MARGIN COMMENTS ON THE DAMPING-LIKE FIELD OF A Pt/Co BILAYER

The line under comment

"A transverse spin current ξJ, fully absorbed by a magnet of thickness t_F and magnetisation M_s, acts as a field H_DL = ħξJ/(2eμ₀M_s t_F) along m × s."

Here e > 0, J is the charge current density in the Pt layer, and m is the unit vector along the magnetisation. The unit vector s points along the magnetic moment of the spins that arrive at positive J.

The problem

A model Pt/Co bilayer has a Co thickness t_F = 0.8 nm with standard uncertainty 0.05 nm. All readings here are made up for the exercise and rounded as data are. Magnetometry gives the moment per area K = M_s t_F = 8.8 × 10⁻⁴ A with standard uncertainty 3.0 × 10⁻⁵ A. With m held fixed and perpendicular to s, the field component B along u = m × s reads:

J = −1.0 × 10¹¹ A/m²: B = -4.15 mT
J = −6.0 × 10¹⁰ A/m²: B = -2.44 mT
J = −2.0 × 10¹⁰ A/m²: B = -0.57 mT
J = 2.0 × 10¹⁰ A/m²: B = 1.16 mT
J = 6.0 × 10¹⁰ A/m²: B = 3.03 mT
J = 1.0 × 10¹¹ A/m²: B = 4.75 mT

Each B has an independent standard uncertainty σ = 0.05 mT, rounding included. The scale of J has a common relative standard uncertainty r_J = 3.0 %. A constant stray field B₀ along u may be present. Find ξ, M_s and B₀ with their uncertainties.

Comment 1, on "spin current ξJ": where the 2 comes from

Let Γ↑ and Γ↓ be the numbers of electrons per area and time that arrive with moment along s and against s. The spin current in charge units is e(Γ↑ − Γ↓) = ξJ. Each electron carries angular momentum of magnitude ħ/2, so the angular momentum arriving per area and time has magnitude (ħ/2)(Γ↑ − Γ↓) = ħξJ/(2e). The 2 belongs to the spin one-half.

Comment 2, on "fully absorbed": what is handed over

The premise is that the whole component of the arriving spin perpendicular to m passes to the magnetisation, with none reflected, transmitted or lost to the lattice. The component along m cannot turn m. An electron's spin angular momentum points against its moment, hence the minus sign in the torque per area:

τ = −(ħξJ/2e) [s − m(m·s)] = (ħξJ/2e) m × (m × s).

The second form follows from m × (m × s) = m(m·s) − s.

Comment 3, on "acts as a field": why the direction is m × s

A field H exerts the torque per area μ₀M_s t_F m × H on a uniformly magnetised film. Equating this to τ gives

m × H = [ħξJ/(2eμ₀M_s t_F)] m × (m × s).

This fixes H up to a part along m, which exerts no torque. Setting that part to zero leaves H = H_DL m × s, with H_DL as quoted. If s denoted the spin angular momentum instead of the moment, its sign would change and the direction would read s × m.

Comment 4, on the reading axis: what drops out

A field along s has no component along u, because s·(m × s) = 0. The Oersted field of a wide, uniform current sheet lies in the plane and perpendicular to J. If s lies on that same axis, the Oersted field does not enter B. The model for the readings is then

B = B₀ + bJ, with b = ħξ/(2eK).

Comment 5, on the inversion: one slope, two unknowns

The slope b contains ξ and K as the ratio ξ/K. Doubling both leaves every reading unchanged, so field data cannot separate them. The magnetometer reading of K does:

ξ = 2eKb/ħ.

Comment 6, on the straight line

Minimise ∑(Bᵢ − B₀ − bJᵢ)². The derivatives with respect to B₀ and b vanish when

∑(Bᵢ − B₀ − bJᵢ) = 0 and ∑Jᵢ(Bᵢ − B₀ − bJᵢ) = 0.

The six current densities sum to zero, so the two conditions decouple:

B₀ = (1/6)∑Bᵢ and b = ∑JᵢBᵢ / ∑Jᵢ².

Both are linear in the readings. Adding the independent variances gives u(B₀) = σ/√6 and u(b) = σ/√(∑Jᵢ²).

The stray field is B₀ = 0.297 mT with standard uncertainty 0.020 mT. The damping-like part bJ is 4.47 mT at the largest J, and the relative uncertainty of the slope is r_b = 0.67 %.

As a check on σ, the sum of squared residuals divided by σ² has the expectation 6 − 2 = 4, since two parameters were fitted. The data give 3.2, which is below 4 and gives no reason to enlarge σ.

The plot below shows the six readings, taken with m held fixed and perpendicular to s, together with the fitted line B₀ + bJ and the damping-like part bJ alone. The readings follow the fitted line closely, and this line lies above bJ by the stray field of 0.297 mT at every J.

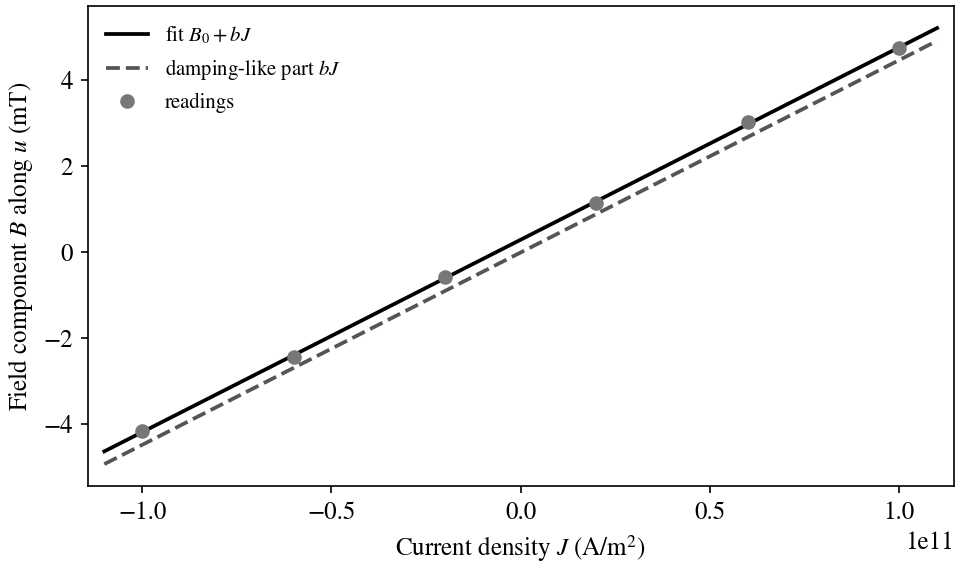

Comment 7, on "per unit current density": the unit is a length

H_DL is in A/m and J in A/m², so H_DL/J is in metres. Here H_DL/J = b/μ₀ = 35.6 nm.

Comment 8, on the errors of ξ

Let the true current density be g times the stated one, where g has the estimate 1 and standard uncertainty r_J. Then ξ = 2eKb/(ħg), and to first order

δξ/ξ = δb/b + δK/K − δg.

For independent errors, with r_K = u(K)/K,

r_ξ² = r_b² + r_K² + r_J².

The terms are r_b = 0.67 %, r_K = 3.4 % and r_J = 3.0 %, so r_ξ = 4.6 %. Repeating the six readings n times divides r_b² by n and leaves the other two terms. However large n is, r_ξ stays above √(r_K² + r_J²) = 4.54 %.

Comment 9, on M_s and t_F: an error that cancels

The magnetisation is M_s = K/t_F, hence r_M² = r_K² + r_t², with r_t = u(t_F)/t_F = 6.2 %. It is tempting to put M_s and t_F into the quoted line as independent quantities. That would give r_b² + r_J² + r_M² + r_t², or a relative uncertainty of 10 % for ξ. But an error that raises t_F lowers M_s by the same fraction, and the product K does not move. The thickness error therefore drops out of ξ at fixed K.

The shared K also correlates the two results. Their relative covariance is r_K², so the correlation coefficient is r_K²/(r_ξ r_M) = 0.36. A later calculation that uses both ξ and M_s has to carry this term.

Result for the model bilayer

ξ = 0.1196 with standard uncertainty 0.0055
M_s = 1.10 × 10⁶ A/m with standard uncertainty 7.8 × 10⁴ A/m
B₀ = 0.297 mT with standard uncertainty 0.020 mT

These values rest on full absorption, uniform magnetisation, exact alignment of the reading axis with m × s, and independent errors treated to first order.